# Margin comments on the overlap model of amorphisation

The line under comment gives the amorphous fraction of an implanted crystal after a dose $Q$ (ions per area):

$$f_n = 1-e^{-x}\sum_{k=0}^{n}\frac{x^k}{k!},\qquad x=sQ .$$

Premises and conventions:

- Each ion damages an area $s$ of the plane considered, parallel to the surface.
- The ions land independently of each other and with uniform probability.
- Damage does not recover between impacts.
- A point is crystalline until it has been hit $n+1$ times, and amorphous from then on.
- The integer $n\ge 0$ counts *overlaps*, not hits. The first hit overlaps nothing, so $n$ overlaps mean $n+1$ hits.

## Comment 1, beside "Poisson"

**Problem 1.** $N$ ions land on a field of area $A$. Find the probability that a given point, far enough from the edge, is hit exactly $k$ times. Then let the field grow at fixed dose. Does the shape of the damaged area matter?

**Solution.** Let an ion landing at $\mathbf r$ damage the region $\mathbf r+D$, where $D$ has area $s$. The point $\mathbf p$ is hit if $\mathbf r$ lies in $\mathbf p-D$. This is $D$ reflected and shifted, and its area is again $s$. "Far enough from the edge" means that $\mathbf p-D$ lies inside the field. One ion therefore hits $\mathbf p$ with probability $s/A$, whatever the shape of $D$.

The ions are independent, so the number of hits is binomial. With $Q=N/A$, the probability per ion is $s/A=x/N$, and

$$P_k=\binom Nk\left(\frac xN\right)^k\left(1-\frac xN\right)^{N-k}
=\frac{N(N-1)\cdots(N-k+1)}{N^k}\,\frac{x^k}{k!}\left(1-\frac xN\right)^{N-k}.$$

Let $N\to\infty$ at fixed $x$ and $k$. The first factor tends to 1 and the last to $e^{-x}$, which leaves

$$p_k=\frac{x^k}{k!}\,e^{-x}.$$

The mean number of hits per point is $x$.

The same argument covers ions with unequal damage areas. If the area of each ion is drawn independently of its landing place, the probability per ion is the mean area divided by $A$. The symbol $s$ in $p_k$ then stands for the mean area.

## Comment 2, beside "fraction"

**Problem 2.** $p_k$ belongs to one point, whereas $f_n$ is a fraction of an area. Neighbouring points are often hit by the same ion, so they are not independent. Why may the two be equated, and how far can the fraction in a probed area $A_p$ scatter about $f_n$? For the second part, take equal circular damage areas of diameter $d$ and landing places that form a Poisson process, so that counts in disjoint regions are independent.

**Solution.** Let $I(\mathbf p)$ be 1 where the point is amorphous and 0 elsewhere. The amorphous fraction of the probed area is

$$F=\frac1{A_p}\int_{A_p} I(\mathbf p)\,d^2p .$$

The mean of an integral is the integral of the mean, with or without independence. Each point has the same mean, the probability of at least $n+1$ hits. Hence the mean of $F$ equals that probability, which is $f_n$.

Correlations enter the variance:

$$\operatorname{Var}F=\frac1{A_p^2}\int_{A_p}\!\int_{A_p}\operatorname{Cov}\big(I(\mathbf p),I(\mathbf q)\big)\,d^2p\,d^2q .$$

The hits on $\mathbf p$ come from landing places in a disc of diameter $d$ about $\mathbf p$, and those on $\mathbf q$ from an equal disc about $\mathbf q$. For $|\mathbf p-\mathbf q|>d$ the discs are disjoint and the covariance vanishes. For closer points it is at most $1/4$, because a variable with values 0 and 1 has a variance of at most $1/4$. For each $\mathbf p$, the close points $\mathbf q$ fill at most an area $\pi d^2$. Therefore

$$\operatorname{Var}F\le\frac{1}{A_p}\,\frac{\pi d^2}{4}=\frac{s}{A_p}.$$

The standard deviation is at most $\sqrt{s/A_p}$, and it tends to zero as the probed area grows.

## Comment 3, beside the sum

**Problem 3.** Obtain $f_n$ from $p_k$, and show that its derivative has a single term. What does that term mean?

**Solution.** A point is still crystalline if it has been hit $0,1,\dots,n$ times. Subtracting these cases from 1 gives

$$f_n=1-\sum_{k=0}^{n}p_k ,$$

which is the line under comment. Differentiating $p_k$ gives

$$\frac{dp_k}{dx}=p_{k-1}-p_k,\qquad p_{-1}=0 .$$

Points enter class $k$ from class $k-1$ and leave it for class $k+1$. In the sum over $k$ all inner terms cancel:

$$\frac{df_n}{dx}=-\sum_{k=0}^{n}(p_{k-1}-p_k)=p_n=\frac{x^n e^{-x}}{n!}.$$

To first order in $dx$, the next small increment $dx$ converts only points that have exactly $n$ hits, and of these the fraction $dx$. Since $f_n(0)=0$, integration gives a second form of the result:

$$f_n(x)=\frac1{n!}\int_0^x t^n e^{-t}\,dt .$$

At $x=1$ each point has been hit once on average. The amorphous fraction is then 0.632 for $n=0$, 0.264 for $n=1$ and 0.0803 for $n=2$. A mean of one hit therefore does not give full coverage even when one hit suffices.

## Comment 4, beside "at low dose"

**Problem 4.** Show that $f_n$ starts as $x^{n+1}/(n+1)!$, and bound the departure from this law. Then find the slope of the log-log plot at finite dose. What does a slope taken between two measured points say about $n$?

**Solution.** Expanding the sum form directly requires the cancellation of all orders up to $x^n$. The integral form avoids this. For $0\le t\le x$ the exponential obeys $e^{-x}\le e^{-t}\le 1$, so

$$e^{-x}\,\frac{x^{n+1}}{(n+1)!}\;\le\; f_n\;\le\;\frac{x^{n+1}}{(n+1)!}.$$

As $x\to0$ the two bounds meet in ratio, which proves the low-dose law. Expanding $e^{-t}$ to first order under the integral gives the first correction:

$$f_n=\frac{x^{n+1}}{(n+1)!}\left(1-\frac{n+1}{n+2}\,x+\dots\right).$$

For the slope, write $f_n$ as the sum of the cases that count as amorphous, $f_n=e^{-x}\sum_{k\ge n+1}x^k/k!$. Then

$$m(x)=\frac{d\ln f_n}{d\ln Q}=\frac{x\,p_n}{f_n}
=\frac{n+1}{1+\dfrac{x}{n+2}+\dfrac{x^2}{(n+2)(n+3)}+\dots}.$$

The denominator equals 1 at $x=0$ and grows with $x$. The slope thus tends to $n+1$ as the dose tends to zero, and lies below $n+1$ at every finite dose.

A slope between two points $(Q_1,f_1)$ and $(Q_2,f_2)$ is the average of $m$ over $\ln Q$ between them. It is therefore also below $n+1$:

$$\frac{\ln(f_2/f_1)}{\ln(Q_2/Q_1)}<n+1 .$$

A measured slope gives a lower bound on the number of hits. Rounding it to the nearest integer can give too small an $n$. A slope above 2, however, rules out $n=1$ without any knowledge of $s$.

## Comment 5, beside "steepest rise"

**Problem 5.** Find the dose at which $f_n$ rises most steeply (a) on a linear dose axis, (b) on a logarithmic dose axis with $f_n$ linear. Is half the area amorphous there?

**Solution.** (a) For $n\ge1$ the second derivative is

$$\frac{d^2f_n}{dx^2}=\frac{x^{n-1}e^{-x}}{n!}\,(n-x).$$

It is positive for $0<x<n$ and negative for $x>n$. The steepest rise lies at $sQ=n$, where $df_n/dx=n^ne^{-n}/n!$. For $n=0$ the derivative $e^{-x}$ is largest at $x=0$, which again is $x=n$.

(b) On the logarithmic axis the slope is

$$\frac{df_n}{d\ln x}=\frac{x^{n+1}e^{-x}}{n!}.$$

Its derivative with respect to $x$ is $x^n e^{-x}(n+1-x)/n!$, so the maximum lies at $sQ=n+1$. The change of axis moves the steepest point by one mean hit.

The amorphous fractions at the two points are:

| $n$ | $f_n$ at $sQ=n$ | $f_n$ at $sQ=n+1$ |
|---|---|---|
| 1 | 0.264 | 0.594 |
| 2 | 0.323 | 0.577 |

For both values of $n$ the first fraction is below $1/2$ and the second above it. Since $f_n$ increases with dose, the half-amorphous dose lies between the two steepest points and coincides with neither.

## Comment 6, beside "area $s$"

**Problem 6.** The dose at which half the area is amorphous has been measured, but $s$ is unknown. Express $s$ through this dose for one and for two overlaps. For which $n$ is a fraction of 0.99 reached at the smaller multiple of the half-amorphous dose?

**Solution.** Let $x_{1/2}$ solve $f_n(x)=1/2$. The function increases steadily from 0 to 1, so there is one root, and

$$s=\frac{x_{1/2}}{Q_{1/2}} .$$

The equations to solve are $(1+x)e^{-x}=1/2$ for $n=1$ and $(1+x+x^2/2)e^{-x}=1/2$ for $n=2$. Let $x_h$ be the root for the higher fraction 0.99, found in the same way. The ratio $x_h/x_{1/2}$ is a ratio of doses and does not contain $s$.

| $n$ | $x_{1/2}$ | $x_h$ | $x_h/x_{1/2}$ |
|---|---|---|---|
| 1 | 1.68 | 6.64 | 3.96 |
| 2 | 2.67 | 8.41 | 3.14 |

Two overlaps need more hits per point for either fraction, but a smaller multiple of the half-amorphous dose to reach the higher one. The damage area inferred from the same measured dose depends on $n$: it is larger for two overlaps by the factor 1.59. A value of $s$ obtained in this way must be quoted together with its $n$.

## Comment 7, beside the use of the formula

**Problem 7.** Phosphorus is implanted into silicon at fixed energy, ion current and wafer temperature, and $s$ is taken as constant. The following amorphous fractions in one plane are invented readings for this exercise:

| Dose (cm$^{-2}$) | Amorphous fraction |
|---|---|
| 5 × 10¹³ | 0.011 |
| 10¹⁴ | 0.062 |
| 3 × 10¹⁴ | 0.50 |

The doses are taken as free of error. Each reading is given with limits of ±0.002 for the mean fraction $f_n$, and is taken over a square of side 10000 nm. The candidates are one overlap and two overlaps.

(a) Decide between them without using $s$. (b) Find $s$ from the last reading and check the other two. (c) Find the dose of steepest rise on a linear axis and the dose for a fraction of 0.99. (d) What would the low-dose law alone give at the middle reading?

**Solution.** (a) The first two readings give the log-log slope

$$\frac{\ln(f_2/f_1)}{\ln(Q_2/Q_1)}=\;$$ 2.49.

By Comment 4 this must be below $n+1$. One overlap allows slopes below 2 and is ruled out, whereas two overlaps allow slopes below 3. The reading limits do not change the decision: with the first reading at its upper limit and the second at its lower limit, the slope is still 2.21.

Rounding the central slope to an integer would have been no safe guide, because the model with $n=2$ itself gives 2.53 between these two doses, not 3.

(b) The last reading is the half-amorphous dose, so Comment 6 gives $s=x_{1/2}/Q_{1/2}$. The rejected candidate is carried along for comparison.

| Quantity | one overlap | two overlaps |
|---|---|---|
| $s$ (nm$^2$) | 0.559 | 0.891 |
| $f_n$ at first dose | 0.0325 | 0.0106 |
| $f_n$ at second dose | 0.109 | 0.0614 |

Two overlaps reproduce both lower readings within their limits. One overlap misses both by more than the limits.

The curve for two overlaps follows all three readings, whereas the flatter curve for one overlap runs clearly above the two lower ones. Both show $f_n$ against dose on logarithmic axes, with $s$ held at the value that the last reading fixes for each candidate, 0.559 nm$^2$ for one overlap and 0.891 nm$^2$ for two, so they cross at that reading.

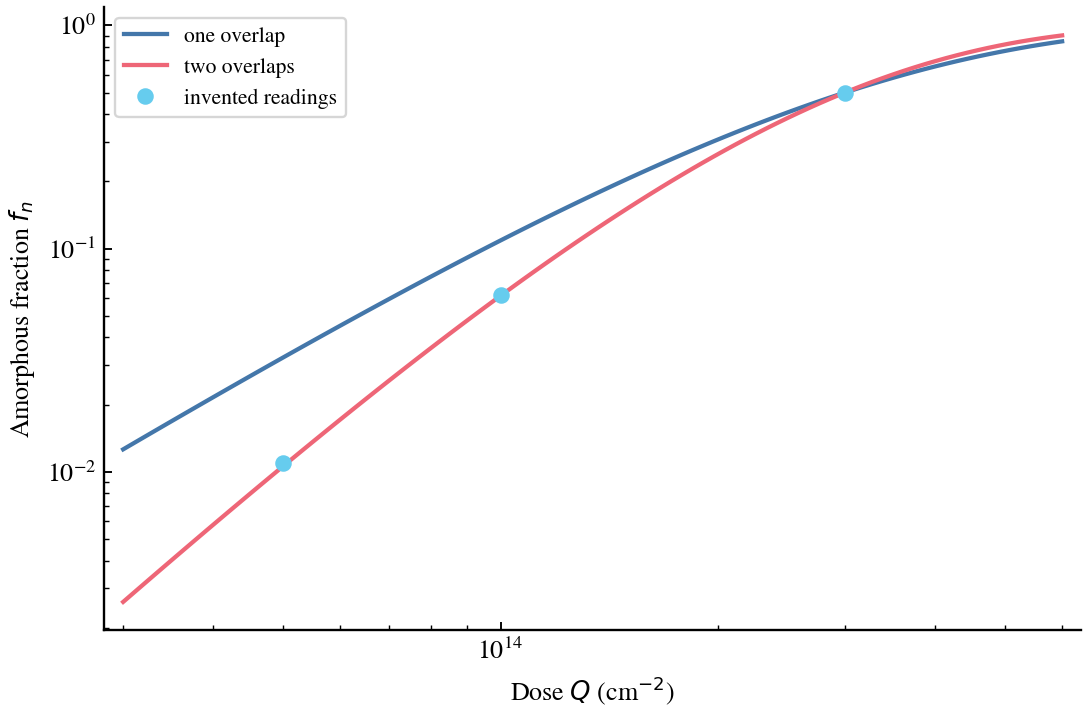

The scatter of Comment 2 can be checked as well. For circular damage areas and $n=2$, the standard deviation is at most $\sqrt{s/A_p}=$ 9.44 × 10⁻⁵. This is less than a tenth of the reading limit.

(c) The steepest rise lies at $Q=n/s$, and the higher fraction is reached at $Q=x_h/s$.

| Dose (cm$^{-2}$) | one overlap | two overlaps |
|---|---|---|
| steepest rise | 1.79 × 10¹⁴ | 2.24 × 10¹⁴ |
| fraction 0.99 | 1.19 × 10¹⁵ | 9.43 × 10¹⁴ |

With the same half-amorphous dose, two overlaps place the steepest rise at a higher dose and complete the layer to the stated fraction at a lower one. Choosing one overlap here would overstate the latter dose by the factor 1.26.

(d) At the middle reading $x=sQ=$ 0.891 for two overlaps. The low-dose law gives $x^3/6=$ 0.118, while the full formula gives 0.0614. Their ratio, 0.521, lies between $e^{-x}=$ 0.410 and 1, as the bounds of Comment 4 require. The cubic law alone therefore overstates the fraction at this dose, and an $s$ fitted to the reading with that law would come out too small.

For these invented readings the result is two overlaps, that is three hits, with

$$f_2=1-e^{-sQ}\left(1+sQ+\frac{(sQ)^2}{2}\right),$$

and $s=$ 0.891 nm$^2$.